# Regeneration time of a CMOS latch on a DRAM bitline pair

## Problem

Two CMOS inverters are cross-coupled between the bitlines $a$ and $b$ of a DRAM column: the inverter whose drains are on $a$ has its gates on $b$, and conversely. Each bitline has a capacitance $C$ = 60 fF to ground. With the latch off, both are precharged to $V_m=V_{DD}/2$ and left floating. A cell then delivers a charge $Q$ to $a$, which raises $a$ above $b$ by the signal $v_0$ = 80 mV. The cell is disconnected, so that the bitlines carry equal loads. At $t=0$ the nMOS sources are stepped to ground and the pMOS sources to $V_{DD}$; the step is taken to inject no charge into the bitlines.

The latch is a model system with the following assumed parameters, and all numerical results belong to this model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Supply voltage | $V_{DD}$ | 1.2 V |
| Capacitance between the bitlines | $C_c$ | 6 fF |
| Threshold voltage, in magnitude | $V_T$ | 0.35 V |
| Current factor | $k$ | 400 µA/V² |
| Channel-length modulation | $\lambda$ | 0.4 V⁻¹ |

All four transistors obey the same law, with voltages and currents counted positive in the conducting direction of each type. With the overdrive $w=V_{GS}-V_T$,

$$
I_D(w,V_{DS})=\begin{cases}
0, & w\le 0\quad\text{(off)},\\
\tfrac12 k w^2\,(1+\lambda V_{DS}), & 0<w\le V_{DS}\quad\text{(saturation)},\\
k\left(wV_{DS}-\tfrac12V_{DS}^2\right)(1+\lambda V_{DS}), & 0\le V_{DS}<w\quad\text{(triode)}.
\end{cases}\tag{1}
$$

The capacitances are constant and include those of the transistors. The gates pass no conduction current, the bitlines have no resistance, and there is no noise.

**(a)** Derive the regeneration time constant $\tau$ and evaluate it.

**(b)** Find the time $t_1$ in which the difference grows to $v_1$ = 300 mV. Check that the transistors stay saturated, and bound the error of linearisation.

**(c)** Find how $t_1$ changes if the signal is halved, if $C_c$ is removed at fixed $Q$, or if an assumed constant current $I_x$ = 5 µA is drawn out of $a$ from $t=0$ on.

**(d)** For bitlines that start at $V_m\pm v_0/2$, find the time to reach a difference $v_2$ = 1080 mV, and compare it with the logarithmic law.

## Solution

### (a) The time constant

**The point about which to expand.** Measure the bitline voltages from the precharge level, $v_a=V_a-V_m$ and $v_b=V_b-V_m$. At $v_a=v_b=0$ every transistor has $V_{DS}=V_m$ and the overdrive

$$
V_{ov}=V_m-V_T=250\ \text{mV}.
$$

Since $0<V_{ov}<V_m$, all four are saturated. Each carries 15.5 µA, so the pull-up and pull-down currents cancel on both bitlines and this point is an equilibrium.

**What the total transconductance contains.** Let $I_a$ be the net current that the inverter draws out of $a$, which is the nMOS current minus the pMOS current. In saturation, (1) gives

$$
I_a=\tfrac12k(V_{ov}+v_b)^2\,[1+\lambda(V_m+v_a)]-\tfrac12k(V_{ov}-v_b)^2\,[1+\lambda(V_m-v_a)].
$$

On multiplying out, the constant and quadratic terms cancel between the two matched transistors, leaving

$$
I_a=g_mv_b+g_ov_a+k\lambda\,v_av_b^2,\tag{2}
$$

$$
g_m=2kV_{ov}(1+\lambda V_m),\qquad g_o=k\lambda V_{ov}^2.\tag{3}
$$

The current $I_b$ follows by exchanging $a$ and $b$. A rise of the gate voltage strengthens the pull-down and weakens the pull-up, and both changes increase $I_a$. The two transconductances therefore add: $g_m$ is the sum over the one nMOS and one pMOS transistor of a side, and so is $g_o$. The data give $g_m$ = 248 µS and $g_o$ = 10 µS.

**Where the factor 2 on the coupling capacitance comes from.** Kirchhoff's current law at the two nodes reads

$$
C\dot v_a+C_c(\dot v_a-\dot v_b)=-I_a,\qquad C\dot v_b+C_c(\dot v_b-\dot v_a)=-I_b.
$$

Define the difference $v=v_a-v_b$ and the common mode $u=(v_a+v_b)/2$. Subtracting and adding the node equations gives

$$
(C+2C_c)\,\dot v=-(I_a-I_b),\qquad 2C\,\dot u=-(I_a+I_b).\tag{4}
$$

In a differential motion one plate of $C_c$ rises by $v/2$ while the other falls by $v/2$. The plate on $a$ takes the charge $C_cv=2C_c\,(v/2)$, so the node is loaded as if by $2C_c$ to ground. In a common motion the voltage across $C_c$ stays fixed, and $C_c$ drops out. The gate–drain capacitance of each latch transistor joins $a$ to $b$; it is therefore part of $C_c$ and is doubled with it.

**Why the output conductance is subtracted.** Inserting (2) into (4) yields

$$
(C+2C_c)\,\dot v=(g_m-g_o+k\lambda v_av_b)\,v,\qquad C\,\dot u=-(g_m+g_o+k\lambda v_av_b)\,u.\tag{5}
$$

Linearisation consists in dropping $k\lambda v_av_b$ from both brackets. The equations then separate, with the solutions

$$
v(t)=v_0\,e^{t/\tau},\qquad \tau=\frac{C+2C_c}{g_m-g_o},\tag{6}
$$

$$
u(t)=u_0\,e^{-t/\tau_u},\qquad \tau_u=\frac{C}{g_m+g_o}.\tag{7}
$$

When $a$ has risen by $v/2$ and $b$ has fallen by $v/2$, the transconductance feeds the current $g_mv/2$ into $a$, while the output conductance drains $g_ov/2$ from it. The difference grows if $g_m>g_o$, stays constant if they are equal, and decays if $g_m<g_o$. Setting the linear part of (2) to zero gives $v_a=-(g_m/g_o)v_b$, so regeneration requires an inverter whose static gain exceeds 1 in magnitude. Here that gain is 24.8.

**The numbers and their units.** Write $C_d=C+2C_c$ and $G=g_m-g_o$. A farad divided by a siemens is a second, and 1 fF/µS = 1 ns. Hence

$$
\tau=\frac{C_d}{G}=\frac{72\ \text{fF}}{238\ \mu\text{S}}=303\ \text{ps}.
$$

This exceeds $C/g_m$ = 242 ps by the factor $(1+2C_c/C)/(1-g_o/g_m)$ = 1.25.

### (b) The sensing time

**A signal on one bitline also excites the common mode.** While the cell delivers its charge, $b$ floats and receives none. Charge conservation at the two nodes requires

$$
Cv_a+C_c(v_a-v_b)=Q,\qquad Cv_b+C_c(v_b-v_a)=0.
$$

The difference and the sum of these equations give the initial values

$$
v_0=\frac{Q}{C_d},\qquad u_0=\frac{Q}{2C}.\tag{8}
$$

The given signal thus corresponds to $Q$ = 5.76 fC and $u_0$ = 48 mV. Bitline $a$ starts at $v_a$ = 88 mV, and $b$ has been pulled up through $C_c$ to $v_b$ = 8 mV. By (7) the common mode decays with $\tau_u$ = 233 ps. It does not enter (6), so in the linearised, balanced latch it has no effect on the sensing time.

**The logarithm.** Setting $v(t_1)=v_1$ in (6) gives

$$
t_1=\tau\ln\frac{v_1}{v_0}.\tag{9}
$$

Both voltages are differences between the bitlines. With the data,

$$
t_1=303\ \text{ps}\times\ln\frac{300\ \text{mV}}{80\ \text{mV}}=400\ \text{ps}.
$$

At that time the common mode has fallen to 8.60 mV.

**Where the linear range ends.** Equation (2) was derived for four conducting, saturated transistors. Their overdrives are $V_{ov}\pm v_a$ and $V_{ov}\pm v_b$. The nMOS transistor on $a$ is saturated if $V_m+v_a\ge V_{ov}+v_b$, that is, if $v\ge -V_T$. The pMOS transistor on $a$ is saturated if $V_m-v_a\ge V_{ov}-v_b$, that is, if $v\le V_T$. Node $b$ gives the same two conditions, so the range is

$$
|v_a|<V_{ov},\qquad |v_b|<V_{ov},\qquad |v|\le V_T.\tag{10}
$$

Inside it, $|k\lambda v_av_b|<k\lambda V_{ov}^2=g_o$. Because $g_m>2g_o$ here, both brackets in (5) are positive: $v$ rises and $u$ falls towards zero even with the nonlinear term kept. Until $v$ reaches $v_1$, neither $|v_a|$ nor $|v_b|$ can then exceed $u_0+v_1/2$ = 198 mV, which is below $V_{ov}$. Also $v_1<V_T$. The latch therefore stays within (10) for the whole interval.

**What the dropped term can change.** The first of equations (5) can be written

$$
\frac{d\ln v}{dt}=\frac1\tau\left(1+\frac{k\lambda\,v_av_b}{G}\right),\qquad v_av_b=u^2-\frac{v^2}{4}.
$$

For $0\le u\le u_0$ and $0<v\le v_1$, the product $v_av_b$ lies between $-v_1^2/4$ and $u_0^2$. Integrating from $v_0$ to $v_1$ confines the time $t_{nl}$ of the nonlinear model to

$$
\frac{t_1}{1+\varepsilon_+}\le t_{nl}\le\frac{t_1}{1-\varepsilon_-},\qquad \varepsilon_+=\frac{k\lambda u_0^2}{G},\qquad \varepsilon_-=\frac{k\lambda v_1^2}{4G}.\tag{11}
$$

Here $\varepsilon_+$ = 0.15 % and $\varepsilon_-$ = 1.5 %, so $t_{nl}$ lies between 399.2 ps and 406.0 ps. Since $\varepsilon_+<\varepsilon_-$, equation (9) differs from the nonlinear result by at most the fraction $\varepsilon_-$ of that result, although $v_1$ is larger than $V_{ov}$. The reason is the cancellation in (2): for matched transistors the square law leaves no quadratic term, and the cubic term is proportional to $\lambda$.

### (c) Three changes to the linearised latch

**A factor in the signal becomes a fixed delay.** By (9), halving $v_0$ adds $\tau\ln2$ = 210 ps, independently of $v_0$ and $v_1$. A signal of 40 mV therefore needs 610 ps. Its common mode is halved as well, so (10) still holds.

**The coupling capacitance enters twice.** At fixed charge, (8) and (9) combine to

$$
t_1=\frac{C_d}{G}\,\ln\frac{C_d\,v_1}{Q}.
$$

The capacitance $C_d$ in front sets the rate of growth, and the one inside the logarithm sets the starting signal. Removing $C_c$ lowers the time constant to 252 ps and raises the signal to 96 mV, so the sensing time falls to 287 ps. The common mode $Q/2C$ is unchanged, and with it the check of (10).

**An imbalance moves the origin of the exponential.** The current $I_x$ adds to $I_a$ in (4). The linearised equation for the difference becomes

$$
C_d\,\dot v=Gv-I_x=G\,(v-V_{os}),\qquad V_{os}=\frac{I_x}{G}=21.0\ \text{mV}.
$$

The quantity that grows as $e^{t/\tau}$ is now $v-V_{os}$, with the same $\tau$. For $v_0>V_{os}$ the sensing time is

$$
t_x=\tau\ln\frac{v_1-V_{os}}{v_0-V_{os}}=470\ \text{ps}.\tag{12}
$$

The common mode relaxes from $u_0$ towards $-I_x/[2(g_m+g_o)]$ = −9.69 mV. This is smaller in magnitude than $u_0$, so (10) remains satisfied. The time (12) diverges as $v_0$ approaches $V_{os}$ from above. For $0<v_0<V_{os}$ the difference falls through zero, and the latch amplifies the wrong polarity.

### (d) Beyond the linear range

**The last part of the swing needs the full transistor law.** The target $v_2$ exceeds $V_T$ and so violates (10). For $v_a=v/2$ and $v_b=-v/2$, the net current into $a$ is

$$
J(v)=I_D\!\left(V_{ov}+\tfrac v2,\;V_m-\tfrac v2\right)-I_D\!\left(V_{ov}-\tfrac v2,\;V_m+\tfrac v2\right).
$$

On $b$ the nMOS and pMOS transistors exchange roles, so $I_a=-J$ and $I_b=J$. By (4), a common mode that starts at zero stays at zero, and $C_d\dot v=2J$. Separating the variables gives

$$
t_2=C_d\int_{v_0}^{v_2}\frac{dv}{2J(v)}.\tag{13}
$$

The integral has three pieces. Up to $v=V_T$ all transistors are saturated. Between $V_T$ and $2V_{ov}$ = 500 mV, the first term of $J$ takes the triode form while the second remains saturated. Above $2V_{ov}$ the second term is zero. Numerical integration with (1) gives

| Range of $v$ | Time spent |
|---|---|
| $v_0$ to $V_T$ | 449 ps |
| $V_T$ to $2V_{ov}$ | 115 ps |
| $2V_{ov}$ to $v_2$ | 516 ps |

The total is $t_2$ = 1.08 ns.

**The comparison with the logarithm.** Stopped at $v_1$, the integral (13) gives 402.0 ps, inside the bounds (11) and close to the value 399.9 ps from (9). Carried to $v_2$, it is longer than $\tau\ln(v_2/v_0)$ = 0.787 ns by the factor 1.37. The logarithm presupposes a driving current $2J=Gv$ that keeps rising with $v$, whereas by (1) the current vanishes at $v=V_{DD}$, where the conducting transistors have no drain–source voltage left. At $v_2$ the driving current is $2J$ = 37.4 µA, against $Gv_2$ = 257 µA for the linear law.

The target difference $v_2$ is varied in the figure, which compares the time (13) with $\tau\ln(v_2/v_0)$ for the same latch and a fixed symmetric start with $v_0$ = 80 mV. The two curves nearly coincide up to $V_T$, where two transistors enter the triode region, and are still close at $2V_{ov}$, where the other two turn off. Beyond that the logarithm keeps flattening, while the full result bends upwards and rises steeply as $v_2$ approaches $V_{DD}$ = 1.2 V.

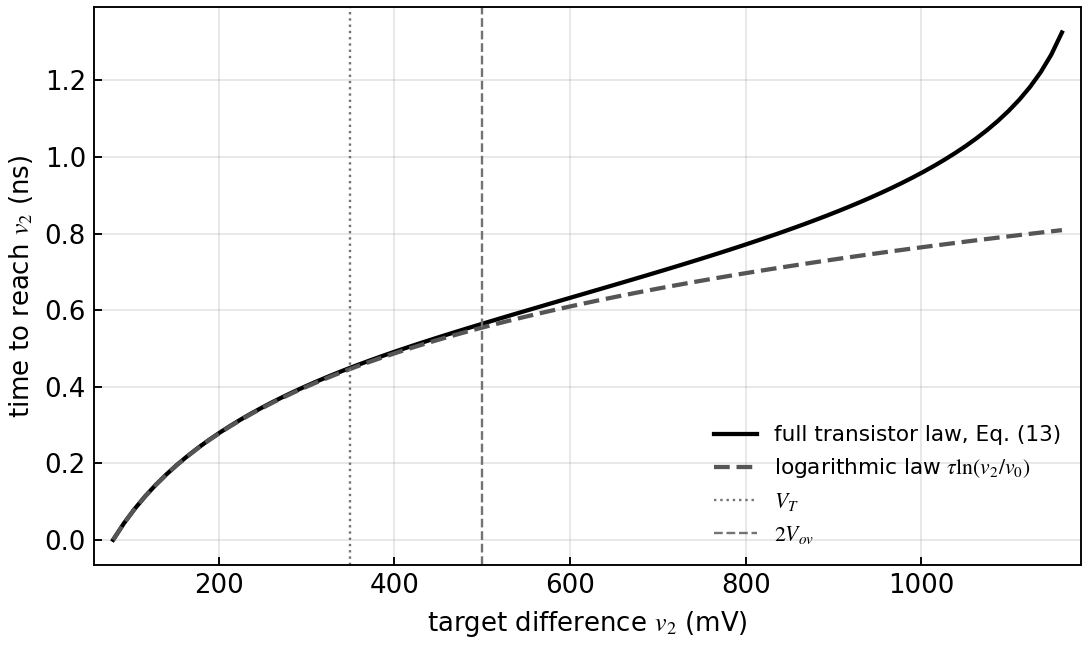

